Idle bonds in a Trotterised Heisenberg chain: what residual exchange does to the error bound

The bound I am examining concerns an open chain of n spins 1/2 with equal exchange J. Odd-bond and even-bond exchange pulses alternate in r first-order steps, and the sequence reproduces the chain's evolution for time t with operator-norm error at most

  √3 (n − 2)(Jt/ħ)² / (8r).

The assumption I test is that the idle bonds are fully off: no exchange acts on the even bonds during an odd pulse, and none on the odd bonds during an even pulse.

Conventions

I write H = J Σ Sₖ·Sₖ₊₁ with S = σ/2 dimensionless, and θ = Jt/ħ. A is the sum of Sₖ·Sₖ₊₁ over odd k, B the sum over even k, and K = A + B, so the target is exp(−iθK). Pulses are rectangular and follow each other without gaps. With x = θ/r, one ideal step is exp(−ixB) exp(−ixA), the odd pulse acting first. ‖·‖ is the operator norm, and global phases count in it unless I remove them explicitly.

The ideal bound, and where the assumption enters

Let X and Y be the Hermitian generators of the first and second pulse. I define

  F(s) = exp(is(X+Y)) exp(−isY) exp(−isX).

Differentiating gives

  F′(s) = i exp(is(X+Y)) [X, exp(−isY)] exp(−isX).

The inner commutator equals −i ∫₀ˢ exp(−iuY) [X,Y] exp(−i(s−u)Y) du, so its norm is at most s‖[X,Y]‖. Integrating from 0 to x, with F(0) = 1, I get

  ‖exp(−ixY) exp(−ixX) − exp(−ix(X+Y))‖ ≤ (x²/2) ‖[X,Y]‖.   (1)

For unitary V and U, telescoping the product gives ‖Vʳ − Uʳ‖ ≤ r‖V − U‖. The r-step error is therefore at most r times the right side of (1).

The assumption enters here: the ideal derivation sets X = A and Y = B. That choice does two jobs. It makes the generators add up to K, which is the target, and it makes the commutator equal to [A,B].

To bound [A,B] I need one pair of neighbouring bonds, a = S₁·S₂ and b = S₂·S₃. In the total-spin-3/2 sector both equal 1/4 and commute. The total-spin-1/2 sector has two multiplets, which I label by spins 1 and 2 forming a singlet or a triplet. There a = diag(−3/4, 1/4). The singlet has no net spin direction on site 2, so the first diagonal element of b is 0. The eigenvalues of b are also −3/4 and 1/4, so its trace −1/2 fixes the second diagonal element and its determinant −3/16 fixes the off-diagonal one. With a suitable basis phase,

  a = [[−3/4, 0], [0, 1/4]],  b = [[0, √3/4], [√3/4, −1/2]].

The commutator [a,b] has off-diagonal elements ∓√3/4 and zero diagonal, hence ‖[a,b]‖ = √3/4. Bonds without a common spin commute, and the chain has n − 2 pairs of neighbouring bonds. By the triangle inequality ‖[A,B]‖ ≤ √3(n − 2)/4, and the r-step error is at most β/r with

  β = √3 (n − 2) θ² / 8.

This confirms the stated bound for the convention H = J Σ S·S.

Dropping the assumption

I now let every idle bond keep the exchange εJ, with 0 ≤ ε < 1. The pulse generators become

  X = A + εB,  Y = B + εA.

Their sum and commutator are

  X + Y = (1 + ε)K,
  [X,Y] = [A,B] + ε²[B,A] = (1 − ε²)[A,B].

The two jobs of the assumption now separate. The commutator changes at second order in ε. The sum changes at first order: the sequence approximates exp(−i(1+ε)θK), an evolution that runs too long by the fraction ε.

The distance between this evolution and the target is

  f = ‖exp(−iεθK) − 1‖ = 2 sin(εθκ/2),  κ = ‖K‖,  for εθκ ≤ π,

because each eigenvalue E of K contributes 2|sin(εθE/2)|, and the largest |E| gives the largest contribution. The triangle inequality then gives

  error ≤ (1 − ε²) β/r + 2 sin(εθκ/2).   (2)

To first order in ε the correction to the ideal bound is

  Δ = εθκ.

It does not depend on r. As r → ∞ the first term of (2) vanishes and the error itself, not merely its bound, tends to f. More steps cannot remove it.

Size for six spins at Jt/ħ = 3

I model the six-spin Si/SiGe array as the open chain above with n = 6, and I assume a residual fraction ε = 0.01. The numbers below belong to this model.

Diagonalising the 64 × 64 matrix K gives a lowest eigenvalue of −2.4936 and a highest of 1.25. The lowest has the larger magnitude, so κ = 2.4936. Then

  β = 7.79,
  Δ = εθκ = 0.0748,
  f = 0.0748.

At r = 100 the ideal bound is 0.0779, and Δ is 0.960 times that bound. The two are equal at r = β/Δ = 104.

Bounds for three step numbers, in the order: ideal; residual exchange uncorrected, from (2); residual exchange with the pulse correction derived below.

  r = 100:  0.0779;  0.153;  0.0764
  r = 400:  0.0195;  0.0943;  0.0191
  r = 1600:  0.00487;  0.0797;  0.00477

A larger upper bound does not yet prove a larger error, so I also want a lower bound. The reverse triangle inequality gives

  error ≥ f − (1 − ε²) β/r.

This exceeds β/r when r > (2 − ε²)β/f. For the six-spin model, every r from 209 upward therefore gives an error above the ideal bound. With idle bonds that are not off, the original statement is false there.

The plot below shows the ideal bound and the upper and lower bounds for uncorrected residual exchange against r, with n = 6, θ = 3 and ε = 0.01 held fixed; the lower bound is drawn as zero where its formula is negative. The ideal bound falls towards zero, while the other two close in on f from above and below. From the marked r = 209 upward, the lower bound lies above the ideal bound.

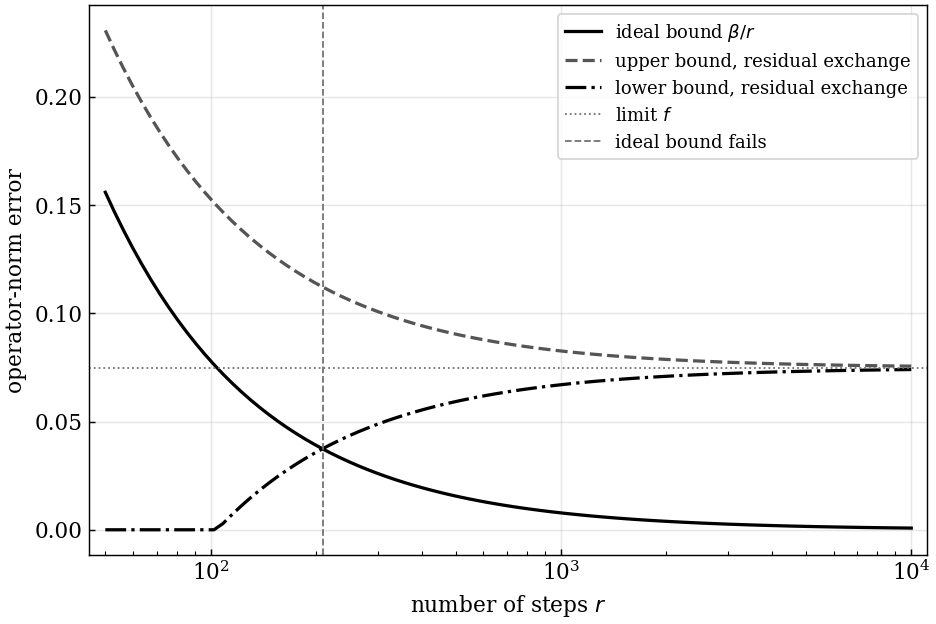

Is it a global phase?

Part of f could be a phase common to all states, so I remove the best possible one. The eigenphases of exp(−iεθK) lie on an arc of length εθw, where w is the difference between the highest and lowest eigenvalue of K, and both ends of the arc are occupied. For εθw ≤ π, any common phase leaves at least one end at an angle of εθw/2 or more from zero, and centring the arc attains this value. The remaining distance is

  2 sin(εθw/4) = 0.0561.

The correction thus survives as a physical difference between the two evolutions.

Removing the first-order term by pulse length

Since the sum of the generators is (1 + ε)K, I shorten both pulses by the factor 1/(1 + ε). The generators then add up to K exactly. In (1) the factor x² becomes x²/(1 + ε)², while the commutator keeps its factor 1 − ε². The new bound is

  error ≤ [(1 − ε)/(1 + ε)] β/r.   (3)

Its first-order correction is −2εβ/r. For known, uniform residual exchange the sign has reversed: the corrected sequence has a smaller bound than the ideal one, by the factor 0.9802 here. The limit ε → 1 explains the sign. Both pulses then drive the full K for half the step, and no splitting is left to cause an error.

For a time scale I assume ħ/J = 150 ns. At r = 100 the ideal pulse lasts 4.50 ns, and the correction shortens it by 44.6 ps.

The two residuals need not be equal. Let the even bonds keep ε₁J during odd pulses and the odd bonds keep ε₂J during even pulses. I choose dimensionless pulse lengths p for the odd pulse and q for the even one, and require

  p + ε₂q = x,  ε₁p + q = x.

The solution is

  p = x(1 − ε₂)/(1 − ε₁ε₂),  q = x(1 − ε₁)/(1 − ε₁ε₂).

The commutator of the two pulse exponents is pq(1 − ε₁ε₂)[A,B], so β/r is multiplied by

  (1 − ε₁)(1 − ε₂)/(1 − ε₁ε₂).

For ε₁ = ε₂ = ε this returns (3). With ε₁ = 0.01 and an assumed ε₂ = 0.02 the factor is 0.9704.

Check on three spins

For n = 3 I can multiply the pulses out with the 2 × 2 matrices a and b. I keep θ = 3 and ε = 0.01, and take r = 64. The ideal bound is 0.0304.

Without the pulse correction, the error in the spin-1/2 sector is 0.0400. In the spin-3/2 sector K = 1/2 and the pulses commute, so the error there is 2 sin(εθ/4) = 0.0150. The first value is the larger and is the operator norm. It lies above the ideal bound and below the value 0.0604 from (2), where κ = 1 for three spins.

With the pulse correction the spin-3/2 error vanishes, and the spin-1/2 sector gives 0.0198. This lies below the value 0.0298 from (3).

What I would specify for the array

If the pulses are not corrected, the limiting error f stays at or below a tolerance η when

  ε ≤ (2/(θκ)) arcsin(η/2),

within the range εθκ ≤ π. For η = 0.01 and the six-spin chain this gives ε ≤ 0.00134, or an on/off exchange ratio of at least 748. This requirement concerns the limit r → ∞; at finite r, (2) adds the splitting term.

If the residual exchange is known and uniform within each set of bonds, I correct the pulse lengths instead. The original bound then holds again for every r, with the reduced prefactor derived above.